# Boron at 1 keV on amorphous silicon: how much comes back?

## Premises and conventions

I put the target in $x>0$ and vacuum in $x<0$. Ions start at $x=0$ and move along $+x$. A companion problem fills all space with the same amorphous medium. There $F(x)$ is the distribution of stopping depths, normalised to one over all $x$, with mean $R_p$ and standard deviation $\Delta R_p$.

I call an ion reflected if it leaves the half-space, and $R$ is the reflected fraction. There is no surface barrier, and an ion in vacuum flies straight on and never returns. Collisions at $x>0$ follow the same law in both problems, whatever fills $x<0$.

For the 1 keV boron beam I use a model target with an assumed $R_p$ of 5 nm and an assumed $\Delta R_p$ of 3 nm. All fractions below belong to this model.

## Wrong attempt (its conclusion is false)

> An ion that comes back ends up on the negative side. In the infinite medium it therefore stops at $x<0$. Counting those ions gives the reflection coefficient exactly:
>
> $$R=\int_{-\infty}^{0}F(x)\,dx .\qquad\text{(wrong)}$$
>
> With a Gaussian $F$,
>
> $$R=\frac12\,\mathrm{erfc}\!\left(\frac{R_p}{\sqrt2\,\Delta R_p}\right),\qquad\text{(wrong)}$$
>
> so the reflected fraction is 4.78 percent.

## The symptom

I try the first formula on paths simple enough to count by hand. Every ion travels forward to $x=a$. A fraction $1-p$ stops there. The remaining fraction $p$ turns back, travels $2a$ to $x=-a$, turns again, travels $2a$ forward and stops at $x=a$.

In the infinite medium every ion stops at $x=a$, so the integral over $x<0$ is zero. In the half-space the fraction $p$ crosses the surface on its way back and is gone, because the vacuum has nothing to turn it round at $x=-a$. The formula gives $R=0$, and the count gives $R=p$.

## The faulty line

The fault is "In the infinite medium it therefore stops at $x<0$." Stopping at negative depth implies an earlier crossing of the plane. The converse fails: an ion can cross, scatter in the medium at $x<0$, recross and stop at $x>0$. The integral files that ion under "implanted", although the real target has lost it.

## Mended derivation

I follow one ion in both problems with the same collisions until it first reaches $x<0$. Up to that moment the two paths coincide. Hence $R$ equals the probability that the infinite-medium path ever enters $x<0$.

That event has two disjoint parts. Either the ion stops at $x<0$, which by continuity of the path requires a crossing, or it enters $x<0$ and later stops at $x>0$. Let $w(x)$ be the probability that an ion which stopped at $x>0$ had visited negative depths. Then

$$R=\int_{-\infty}^{0}F(x)\,dx+\int_0^\infty w(x)F(x)\,dx .$$

The second integral cannot be negative, so

$$\boxed{R\ \ge\ B\equiv\int_{-\infty}^{0}F(x)\,dx}$$

Equality holds when the recrossing fraction, the second integral, is zero.

For a Gaussian $F$ I substitute $t=(R_p-x)/(\sqrt2\,\Delta R_p)$:

$$B=\frac1{\sqrt\pi}\int_{R_p/(\sqrt2\Delta R_p)}^{\infty}e^{-t^2}dt=\frac12\,\mathrm{erfc}\!\left(\frac{R_p}{\sqrt2\,\Delta R_p}\right).$$

The 4.78 percent of the wrong attempt is thus a lower bound on $R$, given that $F$ is Gaussian. The shape matters as a premise. A distribution with half its ions at $R_p-\Delta R_p$ and half at $R_p+\Delta R_p$ has the same two moments, yet for $\Delta R_p<R_p$ it puts no ion at $x<0$.

## A path model that gives the size of the error

$F$ alone does not contain $w(x)$, so I need a law for the paths. I assume motion along $\pm x$, a fixed total path length $S$, and direction reversals at a constant rate $\mu$ per path length. The mean number of reversals is $z=\mu S$.

**Fitting the two range moments.** The direction $\sigma=\pm1$ starts at $+1$. Its mean after path $s$ is $e^{-2\mu s}$, and its correlation between $s$ and $s'$ is $e^{-2\mu|s-s'|}$. Integrating over the path gives

$$R_p=\frac{1-e^{-2z}}{2\mu},\qquad \langle x^2\rangle=\frac{S-R_p}{\mu}.$$

With $m=\mu R_p=(1-e^{-2z})/2$, the fit condition is

$$\frac{z-m}{m^2}=1+\left(\frac{\Delta R_p}{R_p}\right)^2 .$$

The left side grows with $z$. Its derivative has the sign of $m^2-(z-m)e^{-2z}$, which is positive because $m^2e^{2z}=\sinh^2z> z^2$ and $z-m=\int_0^z(1-e^{-2t})\,dt< z^2$. It runs from 1 to infinity, so there is one root. For the assumed moments it is $z=$ 0.240, with $S=$ 6.30 nm.

**Ions that stop at negative depth.** Given $n$ reversals, their positions along the path are independent and uniform, and the $n+1$ legs between them are exchangeable. Of these legs, $k=\lfloor n/2\rfloor+1$ point forward. Their total length is distributed like the position of the $k$-th reversal. The ion ends at $x<0$ if the forward total is below $S/2$, which has the probability that at least $k$ of $n$ uniform points fall in the first half of the path. For odd $n$ this is $1/2$. For $n=2j$ it is $\frac12\left[1-\binom{2j}{j}4^{-j}\right]$. Averaging over the Poisson distribution of $n$ gives

$$B=\frac12-\frac{e^{-z}}2\sum_{j=0}^\infty\frac{(z/2)^{2j}}{(j!)^2}=\frac12\left[1-e^{-z}I_0(z)\right],$$

where $I_0$ and $I_1$ are modified Bessel functions.

**Ions that leave.** I now measure path in units of $1/\mu$ and at first let it run on without end. Let $f(u)$ be the density of the path $u$ at first return to the plane, and $\hat f(s)=\int_0^\infty e^{-su}f(u)\,du$ with $s>0$.

The first forward leg has length $\ell$ with density $e^{-\ell}$. On the way back down through $\ell$, reversals occur at unit rate. Each starts an excursion that must return to its own starting level, with the same density $f$. The descent therefore contributes $e^{-\ell(s+1-\hat f)}$, and

$$\hat f=\int_0^\infty e^{-\ell}e^{-s\ell}e^{-\ell(s+1-\hat f)}\,d\ell=\frac1{2s+2-\hat f}.$$

This is a quadratic whose roots have product one. Since $\hat f<1$, I take the smaller root:

$$\hat f=s+1-\sqrt{(s+1)^2-1},\qquad f(u)=\frac{e^{-u}I_1(u)}{u}.$$

The ion stops at $u=z$, so $R$ is the integral of $f$ up to $z$. The derivative of $e^{-u}[I_0(u)+I_1(u)]$ is $-f(u)$, which gives

$$R=1-e^{-z}\left[I_0(z)+I_1(z)\right].$$

**Cross-check.** An ion that first returns at $u$ crosses the plane moving backwards with path $z-u$ left. By mirror symmetry it recrosses and stops at $x>0$ with probability $B(z-u)$. So the two results must obey

$$B(z)=\int_0^z f(u)\,[1-B(z-u)]\,du .$$

Evaluating the integral numerically at the fitted $z$ reproduces $B$.

## Size of the error

The ions missed by the slip are

$$R-B=\frac12\left[1-e^{-z}\bigl(I_0(z)+2I_1(z)\bigr)\right].$$

For small $z$ this starts as $z^2/8$: a missed ion needs one reversal to leave and another to come back. Two reversals have probability $z^2/2$ to this order, and one quarter of such paths leave and finish at $x>0$. The formulas also give $2B-R=e^{-z}I_1(z)>0$, so in this path model $B<R<2B$ for $z>0$.

The first row of the table is the boron model. The other two show the same path model with more reversals.

| $z$ | $R_p/\Delta R_p$ | $B$ (percent) | $R$ (percent) | missed share $(R-B)/R$ (percent) |
|---|---|---|---|---|
| 0.240 | 1.67 | 10.1 | 10.7 | 5.55 |
| 1 | 0.701 | 26.7 | 32.6 | 18.1 |
| 5 | 0.243 | 40.8 | 65.2 | 37.4 |

As $z\to\infty$, $e^{-z}I_0$ and $e^{-z}I_1$ vanish, so $R\to1$ and $B\to1/2$. The slip then misses half of the reflected ions.

The curves for $R$ and $B$ nearly coincide at small $z$ and separate as reversals become more frequent. Both are plotted for the path model against $z$, the only parameter on which they depend. The vertical line marks the boron model at $z=$ 0.240, where the gap is still small.

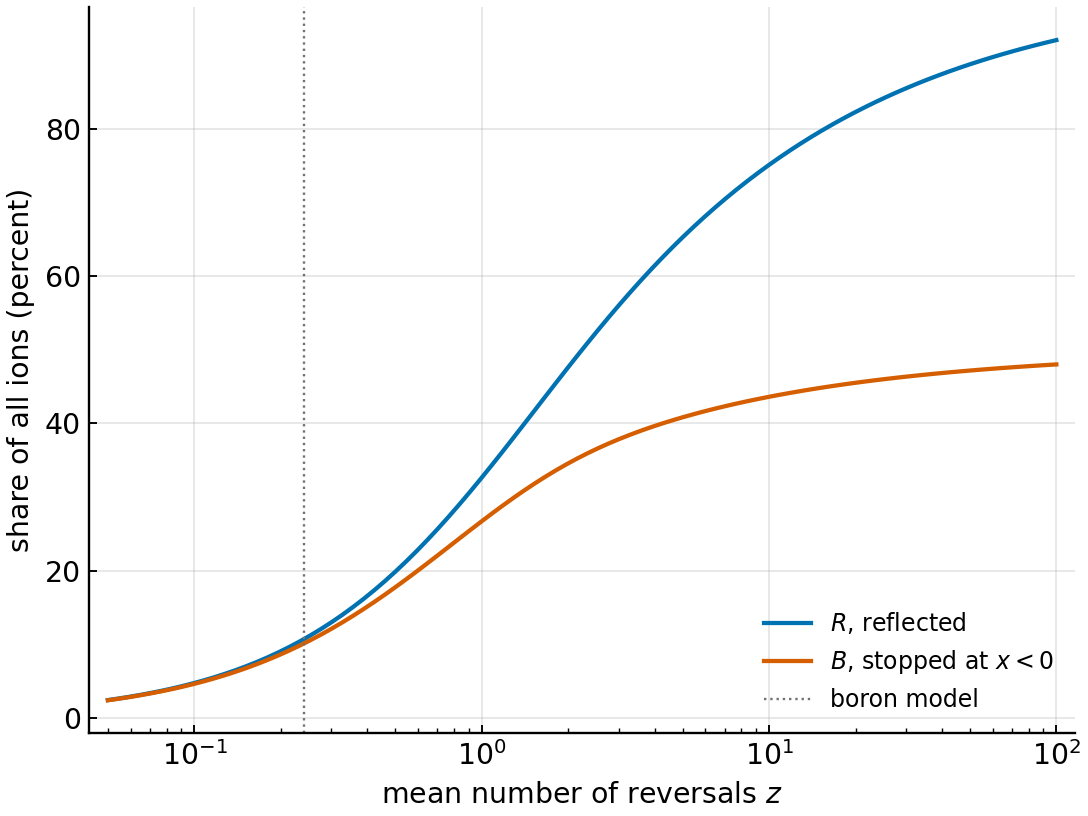

For the boron model the slip lowers the reflected fraction by 0.594 percentage points. At an incident dose of 10¹⁵ cm$^{-2}$ it books 5.94 × 10¹² cm$^{-2}$ as implanted that the target has lost.

The Gaussian number needs separate bookkeeping, because the path model's $F$ is not Gaussian: it has a spike of weight $e^{-z}$ at $x=S$ from ions that never reverse. If I quote the wrong attempt's 4.78 percent as the reflection of this model, I fall short by 5.93 percentage points. Of these, 0.594 come from the missed recrossings and 5.33 from replacing the model's $F$ by a Gaussian with the same moments. The shape error is the larger part here, and correcting it still leaves $B$ below $R$.

My corrected entry for the boron model is therefore $R=$ 10.7 percent under the assumed path law. With a Gaussian $F$ and no path law, the entry is the inequality $R\ge$ 4.78 percent.